# Current transient for nucleation at an arbitrary activation rate

A metal is plated onto a flat conducting liner that carries $N_0$ nucleation sites per unit area. A potential step at $t=0$ lets each site activate at the first-order rate $A$. The cathodic current density, taken as positive and averaged over the liner, is

$$
i(t)=zFc\sqrt{\frac{D}{\pi t}}\left\{1-\exp\left[-N_0\pi kD\left(t-\frac{1-e^{-At}}{A}\right)\right]\right\},\qquad k=\sqrt{8\pi cV_m}.
$$

Here $z$ is the charge number of the metal ion, $c$ its bulk amount concentration, $D$ its diffusion coefficient, $V_m$ the molar volume of the deposit and $F$ the Faraday constant. This is the Scharifker–Mostany transient.

## Common model

Both derivations use these premises.

1. Ions move by diffusion alone in a half-space of still electrolyte. Their concentration is $c$ at the start and far from the liner, and zero at the surface of a growing nucleus.
2. Nuclei are hemispheres that start at zero radius. The bare liner takes up no ions.
3. Sites are placed at random, independently of each other. Each activates independently with probability density $Ae^{-Au}$ for its activation time $u$, even if a neighbour has already depleted the solution above it.
4. A nucleus of age $\tau=t-u$ is replaced by a disc on the liner, its diffusion zone. The disc area $b(\tau)$ is chosen so that planar diffusion of age $\tau$ into the disc supplies the same ions as diffusion to the isolated hemisphere.
5. Zones may overlap, and overlapped area is counted once. If $\theta(t)$ is the expected covered fraction, the current density is $\theta(t)$ times the planar current density at the clock time $t$.

Premise 5 assigns the clock time $t$ to every covered point, whatever the age of the zone that covers it. Its consequence for late nuclei is worked out below.

## Derivation 1: current matching and empty-disc probability

**Planar flux.** Let $x$ be the distance from a plane that holds the concentration at zero. The function

$$
C(x,t)=c\,\mathrm{erf}\left(\frac{x}{2\sqrt{Dt}}\right)
$$

satisfies $\partial C/\partial t=D\,\partial^2C/\partial x^2$ and the initial and boundary conditions. The molar flux into the plane is its slope at $x=0$ times $D$:

$$
J(t)=c\sqrt{\frac{D}{\pi t}} .
$$

**Isolated hemisphere.** Take the concentration around a nucleus of radius $R$ to be quasi-steady. The spherical solution of Laplace's equation that vanishes at $r=R$ and tends to $c$ far away is $C=c(1-R/r)$. It has no flux through the bare liner, because its gradient is radial. The flux into the nucleus is $Dc/R$, so

$$
\frac{dR}{d\tau}=\frac{V_mDc}{R},\qquad R^2=2DcV_m\tau .
$$

The hemisphere has area $2\pi R^2$, and its current is

$$
I_1(\tau)=2\pi zFDcR=\pi zF(2Dc)^{3/2}V_m^{1/2}\tau^{1/2}.
$$

**Zone area.** Premise 4, applied to the current at age $\tau$, reads $zFJ(\tau)\,b(\tau)=I_1(\tau)$. Therefore

$$
b(\tau)=\frac{\pi(2Dc)^{3/2}V_m^{1/2}\tau^{1/2}}{c\sqrt{D/(\pi\tau)}}
=\pi D\tau\sqrt{8\pi cV_m}=\pi kD\tau .
$$

The zone is a disc of radius $\sqrt{kD\tau}$.

**Covered fraction.** Let the sites form a Poisson pattern of density $N_0$. Those that activate between $u$ and $u+du$ form a Poisson pattern of density $N_0Ae^{-Au}du$, and the patterns for separate intervals are independent.

Choose a point $P$ on the liner. A zone born at $u$ covers $P$ at time $t$ if its centre lies within $\sqrt{kD(t-u)}$ of $P$. The probability that this disc contains no site from the interval $du$ is

$$
\exp\left[-N_0Ae^{-Au}\,\pi kD(t-u)\,du\right].
$$

The product over all intervals from $0$ to $t$ is the probability that $P$ is uncovered:

$$
1-\theta(t)=e^{-X(t)},\qquad X(t)=N_0\pi kD\int_0^tAe^{-Au}(t-u)\,du .
$$

Integration by parts gives

$$
\int_0^tAe^{-Au}(t-u)\,du=\Big[-(t-u)e^{-Au}\Big]_0^t-\int_0^te^{-Au}du=t-\frac{1-e^{-At}}{A}.
$$

With $i=zFJ(t)\,\theta(t)$ this is the stated transient.

## Derivation 2: moving boundary, amount balance and a rate equation

**Planar flux.** Apply the Laplace transform in time, with variable $s$, to the planar diffusion equation:

$$
s\hat C-c=D\frac{d^2\hat C}{dx^2},\qquad \hat C=\frac{c}{s}\left(1-e^{-x\sqrt{s/D}}\right).
$$

The second expression vanishes at $x=0$ and stays bounded far away. The transformed flux is $\hat J=D\,d\hat C/dx$ at $x=0$, which equals $c\sqrt{D/s}$. Since the transform of $1/\sqrt{\pi t}$ is $1/\sqrt s$, the flux is $J=c\sqrt{D/(\pi t)}$.

**Isolated hemisphere.** Now keep the time derivative in the spherical diffusion equation and let the boundary move as $R=S\sqrt{D\tau}$, with $S$ constant. In the variable $\eta=r/\sqrt{D\tau}$ the equation for $C(\eta)$ is

$$
-\frac{\eta}{2}C'=C''+\frac{2}{\eta}C' ,
$$

so $C'$ is proportional to $\eta^{-2}e^{-\eta^2/4}$. With zero concentration at $\eta=S$,

$$
C=c\left[1-\frac{G(\eta)}{G(S)}\right],\qquad
G(\eta)=\int_\eta^\infty\frac{e^{-y^2/4}}{y^2}\,dy=\frac{e^{-\eta^2/4}}{\eta}-\frac{\sqrt\pi}{2}\,\mathrm{erfc}\left(\frac{\eta}{2}\right).
$$

The growth condition $dR/d\tau=V_mD\,\partial C/\partial r$ at $r=R$ becomes

$$
\frac S2=\frac{cV_m\,e^{-S^2/4}}{S^2G(S)},
\qquad
S^2\left[1-\frac{\sqrt\pi}{2}S\,e^{S^2/4}\,\mathrm{erfc}\left(\frac S2\right)\right]=2cV_m .
$$

For $cV_m\to0$, $S$ tends to zero and the bracket tends to 1. To leading order $S^2=2cV_m$, hence $R^2=2cV_mD\tau$.

**Zone area.** Match accumulated amounts instead of currents. Up to age $\tau$ the hemisphere has taken up $2\pi R^3/(3V_m)$ of metal. Try a zone whose area is $b(\tau)=\gamma\tau$, with planar flux $J$ at the age of the zone:

$$
\int_0^\tau\gamma\tau'\,c\sqrt{\frac{D}{\pi\tau'}}\,d\tau'
=\frac{2\gamma c}{3}\sqrt{\frac D\pi}\,\tau^{3/2}
=\frac{2\pi}{3V_m}(2cV_mD\tau)^{3/2}.
$$

Both sides have the same dependence on $\tau$, so the balance holds at every age if

$$
\gamma=\pi D\sqrt{8\pi cV_m}=\pi kD .
$$

**Covered fraction.** Consider a liner of area $W$ with a fixed number $M$ of sites, each placed uniformly and independently. Let $P$ lie farther than $\sqrt{kDt}$ from the border. Let $a(t)$ be the mean zone area per site, counting a site that is still inactive as zero.

An active site's zone grows at the constant rate $\pi kD$, and a site is active at time $t$ with probability $1-e^{-At}$. Therefore

$$
\frac{da}{dt}=\pi kD\left(1-e^{-At}\right),\qquad a(0)=0 .
$$

One site leaves $P$ uncovered with probability $1-a/W$. For $M$ independent sites the uncovered probability is $\varphi=(1-a/W)^M$, and differentiation gives

$$
\frac{d\varphi}{dt}=-\frac{M}{W-a}\frac{da}{dt}\,\varphi .
$$

Let $W$ and $M$ grow without bound at fixed $M/W=N_0$. The rate equation becomes

$$
\frac{d\varphi}{dt}=-N_0\pi kD\left(1-e^{-At}\right)\varphi,\qquad \varphi(0)=1 .
$$

Separation of variables and integration give

$$
\varphi(t)=\exp\left[-N_0\pi kD\left(t-\frac{1-e^{-At}}{A}\right)\right].
$$

With $\theta=1-\varphi$ and $i=zFJ\theta$, the stated transient follows again.

## The two limits

**Instantaneous nucleation.** For $A\to\infty$ at fixed $t$ and $N_0$, the time bracket tends to $t$:

$$
i=zFc\sqrt{\frac{D}{\pi t}}\left[1-e^{-N_0\pi kDt}\right].
$$

**Progressive nucleation.** For $A\to0$ at fixed $AN_0$, the product of $N_0$ and the time bracket tends to $AN_0t^2/2$:

$$
i=zFc\sqrt{\frac{D}{\pi t}}\left[1-e^{-AN_0\pi kDt^2/2}\right].
$$

The coefficient in this second limit depends on premise 5. Before zones overlap, a nucleus born at $u$ contributes $\pi kD(t-u)\,zFJ(t)$, which is $\sqrt{(t-u)/t}$ times its isolated current $I_1(t-u)$. In the progressive limit the summed contributions carry the factor

$$
\frac{\int_0^t(t-u)\,du}{\sqrt t\int_0^t\sqrt{t-u}\,du}=\frac{t^2/2}{2t^2/3}=\frac34 .
$$

The early progressive current is thus three quarters of the sum of isolated-hemisphere currents. Matching that sum at clock time $t$ instead would replace $k$ by $4k/3$ in the progressive exponent. In the instantaneous limit all nuclei have age $t$, and the factor is 1.

## Worked example: a model plating cell

Take a divalent metal ion, $z=2$, at a concentration of 50 mol/m³ above a model liner. The assumed parameters are $D$ = 5 × 10⁻⁶ cm²/s, $V_m$ = 7 cm³/mol, $N_0$ = 10⁶ cm⁻² and $A$ = 2 s⁻¹. The results belong to this model.

The zone constant is $k$ = 0.0938, and $N_0\pi kD$ = 1.47 s⁻¹. The table compares the transient with the two limiting formulas at the same $N_0$ and $A$.

| $t$ (s) | $\theta$ | $i$ (mA/cm²) | Instantaneous formula (mA/cm²) | Progressive formula (mA/cm²) |
|---|---|---|---|---|
| 0.5 | 0.237 | 4.09 | 8.97 | 5.30 |
| 1 | 0.567 | 6.90 | 9.38 | 9.38 |
| 4 | 0.994 | 6.05 | 6.07 | 6.09 |

For $t>0$ and finite positive $A$, the transient lies below both formulas. The subtracted term $(1-e^{-At})/A$ is positive, which gives the first bound. The inequality $e^{-y}<1-y+y^2/2$ for $y>0$, with $y=At$, gives the second.

The full transient peaks later and lower than either limiting formula, and the three curves draw together at long times. They show the current density against time for the model cell, with $N_0$ = 10⁶ cm⁻², $A$ = 2 s⁻¹ and the other parameters of the example held fixed.

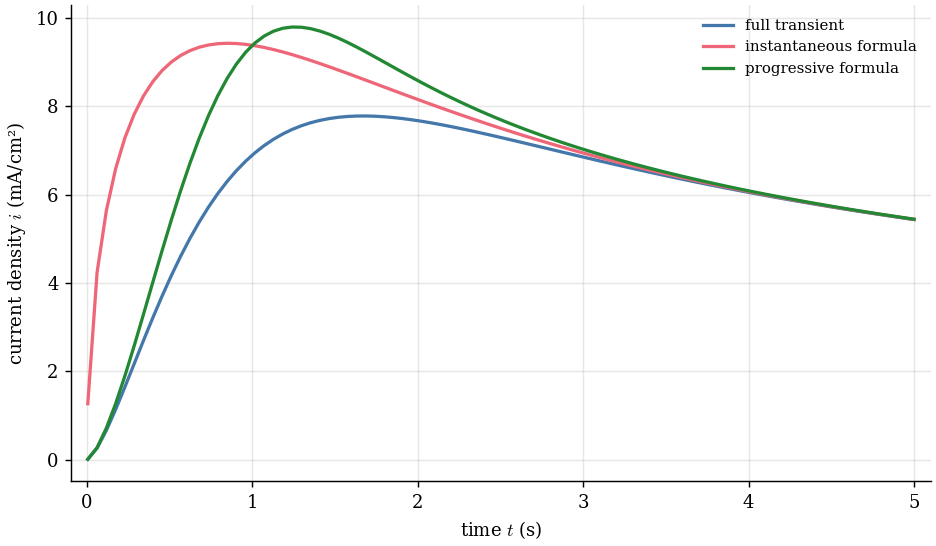

To locate the peak, set $q=At$ and $g=N_0\pi kD/A$. The condition $di/dt=0$ becomes

$$
2gq\left(1-e^{-q}\right)=\exp\left[g\left(q-1+e^{-q}\right)\right]-1 .
$$

Its root between $q=1$ and $q=6$ is $q$ = 3.34. The peak in this interval is at $t$ = 1.67 s, with a current density of 7.78 mA/cm².

The moving-boundary equation also shows what the limit of small $cV_m$ leaves out here. Its solution for $S$ is 1.012 times $\sqrt{2cV_m}$. The amount balance makes $k$ proportional to $S^3$ at fixed $c$ and $V_m$, so retaining the full $S$ would multiply $k$ by 1.036.

## What each route assumes

Both routes assume the five premises of the common model. In particular, both use the clock-time planar flux and allow activation inside depleted zones.

| Step | Derivation 1 | Derivation 2 |
|---|---|---|
| Growth of one nucleus | Quasi-steady concentration around the hemisphere | Time-dependent diffusion with a moving boundary, then leading order in small $cV_m$ |
| Size of its zone | Equal currents at each age | Equal accumulated amounts at each age |
| Site statistics | Poisson pattern on an unbounded liner | Fixed number of independent, uniform sites, then unbounded area at fixed density |
| Coverage | Probability of empty discs, multiplied over birth intervals | Rate equation for the uncovered fraction |

The second route thereby replaces the quasi-steady premise by a small-$cV_m$ limit, and the Poisson premise by a large-area limit. It does not test premise 5, which both routes share.